Appendix. Point gap and skin effect of a tilted vortex line: the Hatano–Nelson chain

Problem

A single vortex line crosses a superconducting slab 0 ≤ z ≤ L that contains a row of N identical columnar pins. The pins are parallel to z and stand at x = ja, with j = 1, …, N. The system is a model for a vortex among columnar pins in YBa₂Cu₃O₇; its parameters are assumed, and the results are those of the model.

The line carries the flux quantum Φ₀ = h/(2e) in the +z direction. It lies on one pin at a time and passes to a neighbouring pin through a kink. Kinks are taken to be pointlike in z and noninteracting. Each costs an energy U in zero transverse field, and its height is integrated with the measure dz/ℓ. A uniform field H⊥ along +x adds the Gibbs energy −Φ₀H⊥Δx (SI units), where Δx is the displacement of the upper end of the line from the lower end. Both ends are free, and the line is in equilibrium at temperature T.

The assumed parameters are N = 20, a = 50 nm, U = 30 meV and ℓ = 10 nm. The conditions are T = 80 K and H⊥ = 5 A/m.

(a) Derive the equation for the growth of the partition function with z, and find its hopping coefficients.

(b) For periodic boundary conditions, find the spectrum, its point gap and winding number, and the mean tilt of the line.

(c) For an open row, find the eigenvalues, the eigenvectors and the skin length ξ.

(d) For the open row with L → ∞, find where the ends and the middle of the line lie.

Solution

(a) Hopping coefficients

A kink to the right costs U − Φ₀H⊥a, and a kink to the left costs U + Φ₀H⊥a. Their Boltzmann weights per unit height are therefore

tR = t₀ exp(g),  tL = t₀ exp(−g),
t₀ = (1/ℓ) exp[−U/(kB T)],  g = Φ₀H⊥a/(kB T).  (1)

Let Zⱼ(z) be the summed weight of all configurations between heights 0 and z that end on pin j. The free lower end gives Zⱼ(0) = 1. The energy per length of a pinned segment is the same on every pin and is taken as zero. In a step dz the line stays on its pin, arrives from j − 1 with weight tR dz, or arrives from j + 1 with weight tL dz. Hence

dZⱼ/dz = tR Zⱼ₋₁ + tL Zⱼ₊₁ ≡ (MZ)ⱼ.  (2)

M is the Hatano–Nelson matrix. Its eigenvalues E have the dimension of inverse length, and an eigenvector grows with height as exp(Ez). The full partition function is Q = Σⱼ Zⱼ(L). The field enters the weight of a configuration through the factor exp(gΔx/a), so

⟨Δx⟩ = a ∂(ln Q)/∂g.  (3)

With Φ₀ = 2.07 × 10⁻¹⁵ Wb and 1 Wb·A = 1 J, the field energy per kink is Φ₀H⊥a = 5.17 × 10⁻²² J = 3.23 meV. The thermal energy is kB T = 6.89 meV. Equation (1) gives

g = 0.468,  t₀ = 1.29 μm⁻¹,
tR = 2.06 μm⁻¹,  tL = 0.807 μm⁻¹.

(b) Periodic row

Identify pin j + N with pin j, and count Δx as a times the net number of kinks to the right. The plane waves ψⱼ = exp(ikj), with k = 2πm/N and m = 0, …, N − 1, are eigenvectors of M with

E(k) = tR exp(−ik) + tL exp(ik) = (tR + tL) cos k − i(tR − tL) sin k.  (4)

As k runs continuously from 0 to 2π, E(k) traces an ellipse. Its real semiaxis is tR + tL = 2.86 μm⁻¹ and its imaginary semiaxis is tR − tL = 1.25 μm⁻¹.

The spectrum is said to have a point gap at a complex number E_B if this curve avoids E_B. Since |E(k)|² = (tR − tL)² + 4 tR tL cos²k, the point gap at E_B = 0 has the radius tR − tL. It closes at H⊥ = 0, where the ellipse collapses to a real segment.

With counterclockwise circulation counted as positive, the winding number is

w(E_B) = (1/2πi) ∫ dk E′(k)/[E(k) − E_B],  0 ≤ k ≤ 2π.  (5)

Put β = exp(ik), so that

E − E_B = (tL β² − E_B β + tR)/β.  (6)

This function has a simple pole at β = 0. By the argument principle, w = ν − 1, where ν is the number of zeros of the numerator inside the unit circle. At E_B = 0 both zeros have the modulus √(tR/tL) = exp(g) > 1, so ν = 0. For |E_B| → ∞ one zero tends to 0 and the other to infinity, so ν = 1. The integer w cannot change unless E_B crosses the curve. Therefore

w = −1 inside the ellipse,  w = 0 outside.  (7)

Reversing H⊥ interchanges tR and tL and gives w = +1 inside.

The initial vector Zⱼ(0) = 1 is the eigenvector with k = 0, so Q = N exp(2t₀L cosh g). Equation (3) gives the mean slope

⟨Δx⟩/L = 2at₀ sinh g = a(tR − tL) = 0.0625.  (8)

This is a tilt of 3.58° from the pins. The slope equals the pin spacing times the radius of the point gap at E_B = 0.

(c) Open row

The line cannot leave the row, so the eigenvalue equation tR ψⱼ₋₁ + tL ψⱼ₊₁ = Eψⱼ has the boundary conditions ψ = 0 at j = 0 and j = N + 1. Substitute ψⱼ = exp(gj) φⱼ. Because tR exp(−g) = tL exp(g) = t₀ = √(tR tL), the equation becomes

t₀(φⱼ₋₁ + φⱼ₊₁) = Eφⱼ.

The solution that vanishes at j = 0 is φⱼ = sin(jθ), with E = 2t₀ cos θ. The condition at j = N + 1 selects θₙ = nπ/(N + 1). The N eigenvalues and right eigenvectors are thus

Eₙ = 2√(tR tL) cos[nπ/(N + 1)],
ψⱼ⁽ⁿ⁾ = (tR/tL)^(j/2) sin(jθₙ),  n = 1, …, N.  (9)

The eigenvalues are real and independent of H⊥. The two largest are E₁ = 2.548 μm⁻¹ and E₂ = 2.463 μm⁻¹.

Every right eigenvector is a standing wave under the same envelope exp(ja/ξ), which rises toward the right edge. This is the skin effect, with

a/ξ = (1/2) ln(tR/tL) = g,  ξ = kB T/(Φ₀H⊥) = 107 nm.  (10)

The skin length is 2.14 pin spacings, and the envelope grows by a factor of 7300 from the first pin to the last. Transposing M reverses g, so the left eigenvectors are exp(−gj) sin(jθₙ), with an envelope that rises toward the left edge.

Since |Eₙ| < 2t₀ < tR + tL, all open-row eigenvalues lie inside the ellipse. At E_B = Eₙ the zeros of (6) are β = exp(g ± iθₙ), and their powers βʲ are the two waves that make up ψⱼ⁽ⁿ⁾. The inequality |β| > 1 thus expresses both the winding w = −1 and the growth of the eigenvector toward the right.

(d) Position of the line in the open row

The sines are orthogonal, with Σⱼ sin²(jθₙ) = (N + 1)/2. The weight for going from pin m to pin j over a height z is therefore

[exp(Mz)]ⱼₘ = [2/(N + 1)] exp[g(j − m)] Σₙ exp(Eₙz) sin(jθₙ) sin(mθₙ).  (11)

Relative to the term n = 1, the others decay with z at least as fast as exp[−(E₁ − E₂)z], where 1/(E₁ − E₂) = 11.7 μm. For L → ∞ the term n = 1 remains. Summing it over the position of the opposite end gives the probabilities for the upper and lower ends:

P_top(j) = exp(gj) sin(jθ₁)/A(g),
P_bottom(j) = exp(−gj) sin(jθ₁)/A(−g).  (12)

The normalisation is the imaginary part of a geometric series with ratio exp(g + iθ₁). Using exp[i(N + 1)θ₁] = −1,

A(g) = Σⱼ exp(gj) sin(jθ₁) = [1 + exp((N + 1)g)] sin θ₁/[2(cosh g − cos θ₁)].  (13)

The mean position of the upper end follows by differentiation:

⟨j⟩_top = d(ln A)/dg = (N + 1)/[1 + exp(−(N + 1)g)] − sinh g/(cosh g − cos θ₁).  (14)

This gives ⟨j⟩_top = 17.04. Reversing g gives ⟨j⟩_bottom = N + 1 − ⟨j⟩_top = 3.96.

At mid-height the weight of pin j is the product of the weights of the lower and upper halves, which are proportional to exp(gj) sin(jθ₁) and exp(−gj) sin(jθ₁). The envelopes cancel:

P_mid(j) = [2/(N + 1)] sin²(jθ₁).  (15)

The middle of the line is distributed symmetrically about the centre of the row, independently of H⊥. The five rightmost pins hold the upper end with probability 0.77 and the middle with probability 0.10.

The probability of finding the line on pin j is plotted from (12) and (15) for its lower end, middle and upper end, with N = 20, g = 0.468 and L → ∞; the curves join the values at integer j. The distributions of the two ends are mirror images, piled up near opposite edges of the row, and their means are marked. The middle, for which the envelopes cancel, spreads broadly about the centre.

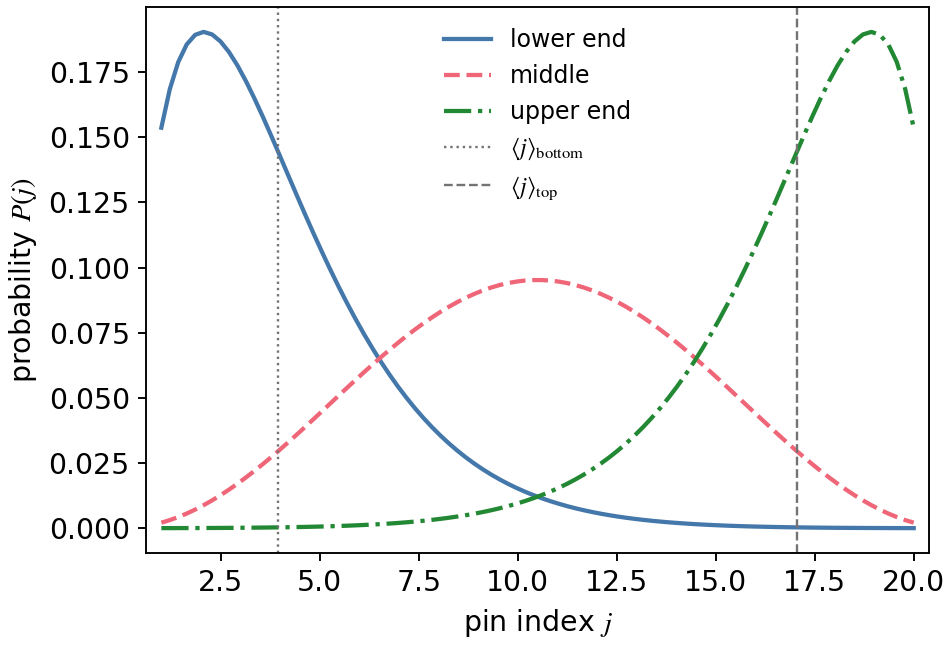

The mean displacement between the ends is a times the difference of their mean positions:

⟨Δx⟩ = a[(N + 1) tanh((N + 1)g/2) − 2 sinh g/(cosh g − cos θ₁)] = 654 nm.  (16)

It stays finite as L → ∞, so the mean slope of the open row tends to zero. The field that tilts the line by 3.58° in the periodic row pushes its two ends toward opposite edges of the open row, under envelopes of length ξ = 107 nm.